# FEL growth with a Lorentzian energy spread

## Problem

An energy-recovery linac (ERL) drives a free-electron laser (FEL) at wavelength $\lambda$ = 13.5 nm. For this model machine, assume a resonant electron energy $\gamma_r m_ec^2$ = 800 MeV, a planar undulator of period $\lambda_u$ = 28 mm and a Pierce parameter $\rho$ = 0.0015. The relative energy deviation $\eta=(\gamma-\gamma_r)/\gamma_r$ has a Lorentzian distribution centred on resonance, with half-width at half maximum $\rho D$ and $D=1/2$.

Use the one-dimensional, single-frequency, small-signal model, without space charge, diffraction or emittance. Take $\gamma\gg1$ and $\lambda\ll\lambda_u$, and use equations of motion linearised in $\eta$ for the whole distribution.

1. Find the undulator parameter $K$ and the energy half-width.
2. Find the power gain length and the distance over which the growing mode gains a factor $G$ = 1000 in power. Compare with a beam without spread.
3. Find the growth rate for $D\gg1$ and check it at $D$ = 3.

## Solution

Try each prediction before reading on.

### Resonance and scaling

Let $k=2\pi/\lambda$ and $k_u=2\pi/\lambda_u$. An electron's mean longitudinal velocity is $c[1-(1+K^2/2)/(2\gamma^2)]$, so its phase $\theta=(k+k_u)z-ckt$, averaged over an undulator period, obeys

$$\frac{d\theta}{dz}=k_u-k\,\frac{1+K^2/2}{2\gamma^2}.$$

Resonance means that this vanishes at $\gamma_r$ = 1570. Hence $K=\sqrt{4\gamma_r^2\lambda/\lambda_u-2}$ = **1.65**. The energy half-width is $\rho D\gamma_rm_ec^2$ = **0.600 MeV**.

Near resonance, $d\theta/dz=k_u(1-\gamma_r^2/\gamma^2)\approx2k_u\eta$. Define the dimensionless variables $p=\eta/\rho$ and $s=2k_u\rho z$, where $2k_u\rho$ = 0.673 m⁻¹. The model is then given by the standard FEL equations

$$\frac{d\theta}{ds}=p,\qquad \frac{dp}{ds}=ae^{i\theta}+a^*e^{-i\theta},\qquad \frac{da}{ds}=-\langle e^{-i\theta}\rangle .$$

Here $a$ is the scaled complex field, $|a|^2$ is proportional to the radiation power, and the brackets average over electrons.

### The dispersion relation

> **Predict:** which harmonic of the electron distribution in $\theta$ drives the field?

The average $\langle e^{-i\theta}\rangle$ selects the first. Write the distribution as $f=F(p)+f_1e^{i\theta}+f_1^*e^{-i\theta}$, with $\int F\,dp=1$. Conservation of $f$ along trajectories gives, to first order in $a$ and $f_1$,

$$\frac{\partial f_1}{\partial s}+ipf_1=-aF'(p),\qquad \frac{da}{ds}=-\int f_1\,dp .$$

Seek a mode proportional to $e^{\Lambda s}$ with $\operatorname{Re}\Lambda>0$. Then $f_1=-aF'/(\Lambda+ip)$, and integration by parts yields

$$\Lambda=\int_{-\infty}^{\infty}\frac{F'(p)\,dp}{\Lambda+ip}=i\int_{-\infty}^{\infty}\frac{F(p)\,dp}{(\Lambda+ip)^2}.$$

Insert a Lorentzian with a general centre $\delta$:

$$F(p)=\frac{D/\pi}{(p-\delta)^2+D^2}.$$

> **Predict:** in which half-plane should you close the contour?

The double pole $p=i\Lambda$ lies in the upper half-plane. Closing below encloses just the simple pole $p=\delta-iD$, and the integral becomes $(\Lambda+D+i\delta)^{-2}$. Thus

$$\Lambda(\Lambda+D+i\delta)^2=i. \tag{1}$$

Our beam has $\delta=0$, so

$$\boxed{\Lambda(\Lambda+D)^2=i.} \tag{2}$$

Without spread, $\Lambda^3=i$. The growing root is $e^{i\pi/6}$, with real part $\sqrt3/2$.

### The gain length

> **Predict:** does a small spread lower the growth rate by $D$, or by less?

Set $u=D/3$ and $\Lambda=w-2u+u^2/w$. Equation (2) becomes $w^3+u^6/w^3=i+2u^3$, a quadratic in $w^3$, solved by

$$w^3=u^3+\frac i2\left(1+\sqrt{1-4iu^3}\right). \tag{3}$$

Take the principal square root. For small $D$ the principal cube root is $w=e^{i\pi/6}+O(D^3)$, so $\Lambda=e^{i\pi/6}-2D/3+O(D^2)$. The first-order loss is $2D/3$, because the spread shifts two of the three factors in (2).

At $D=1/2$, the principal cube root of (3) gives

$\Lambda$ = 0.558 + 0.484 $i$.

The other cube roots give $\operatorname{Re}\Lambda$ = −1.22 and −0.337, which violate the condition $\operatorname{Re}\Lambda>0$.

> **Predict:** what factor separates the field growth rate from the power growth rate?

The factor is 2, since $|a|^2\propto e^{2s\operatorname{Re}\Lambda}$. The power grows by a factor $e$ over the gain length

$$L_g=\frac{1}{4k_u\rho\operatorname{Re}\Lambda}=\frac{\lambda_u}{8\pi\rho\operatorname{Re}\Lambda},$$

and by a factor $G$ over $L_g\ln G$. With $\lambda_u/(8\pi\rho)$ = 0.743 m, the model gives:

| Beam | $\operatorname{Re}\Lambda$ | $L_g$ | $L_g\ln G$ |
|---|---|---|---|
| $D=0$ | 0.866 | 0.858 m | 5.92 m |
| $D=1/2$ | 0.558 | **1.33 m** | **9.19 m** |

The spread lengthens both distances by a factor of 1.55.

### A broad distribution

> **Predict:** for $D\gg1$, equation (2) suggests $\Lambda\approx i/D^2$. Does the growth rate therefore fall as $D^{-2}$?

That term is imaginary, so it shifts the phase without amplifying. Two roots lie near $-D$; for the small root, iterate once more:

$$\Lambda=\frac{i}{D^2}\left(1-\frac{2\Lambda}{D}+\dots\right)=\frac{i}{D^2}+\frac{2}{D^5}+O(D^{-8}).$$

Therefore

$$\boxed{\operatorname{Re}\Lambda\simeq\frac{2}{D^5}\qquad(D\gg1,\ \delta=0).}$$

At $D$ = 3 this gives 0.00823, against 0.00807 from (3), an excess of 2.0%.

> **Predict:** does the fifth-power law survive if the distribution is centred above resonance?

It does not. For $D\gg1$, equation (1) gives $\Lambda\approx i/(D+i\delta)^2$, whose real part is

$$\operatorname{Re}\Lambda\approx\frac{2D\delta}{(D^2+\delta^2)^2}=\pi F'(0).$$

This peaks at $\delta=D/\sqrt3$, with the value $3\sqrt3/(8D^2)$. The leading gain is proportional to the slope of the distribution at the resonant energy. Centring the Lorentzian on resonance makes that slope zero and leaves the term $2/D^5$.

The exact growth rate from (1) is compared with its large-$D$ limit as the half-width varies, for a Lorentzian centred on resonance and for one centred at $\delta=D/\sqrt3$. At $D=1/2$ the two centres give similar rates, and both limits lie far too high. Beyond about $D$ = 3 the exact curves follow their limits closely, falling as $D^{-5}$ on resonance but only as $D^{-2}$ above it.

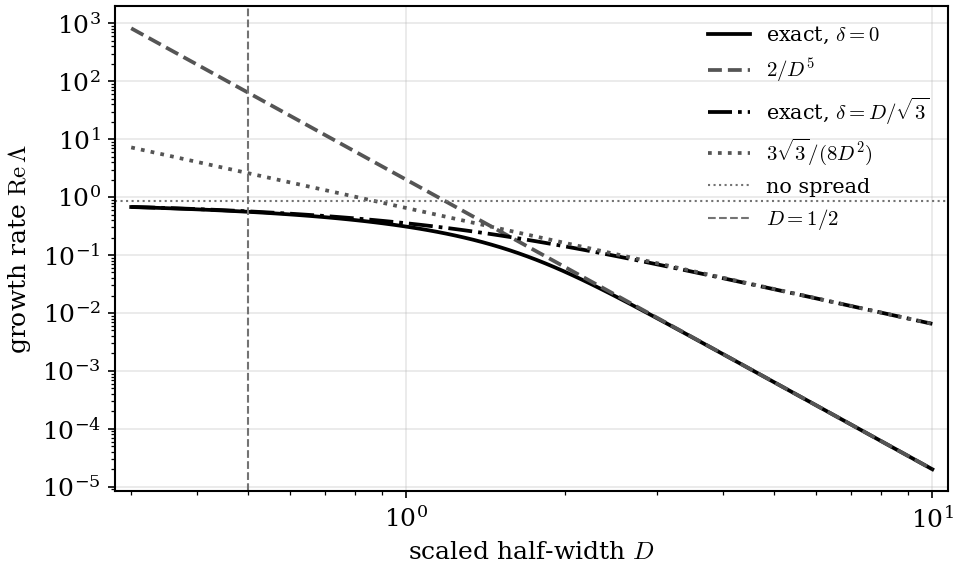

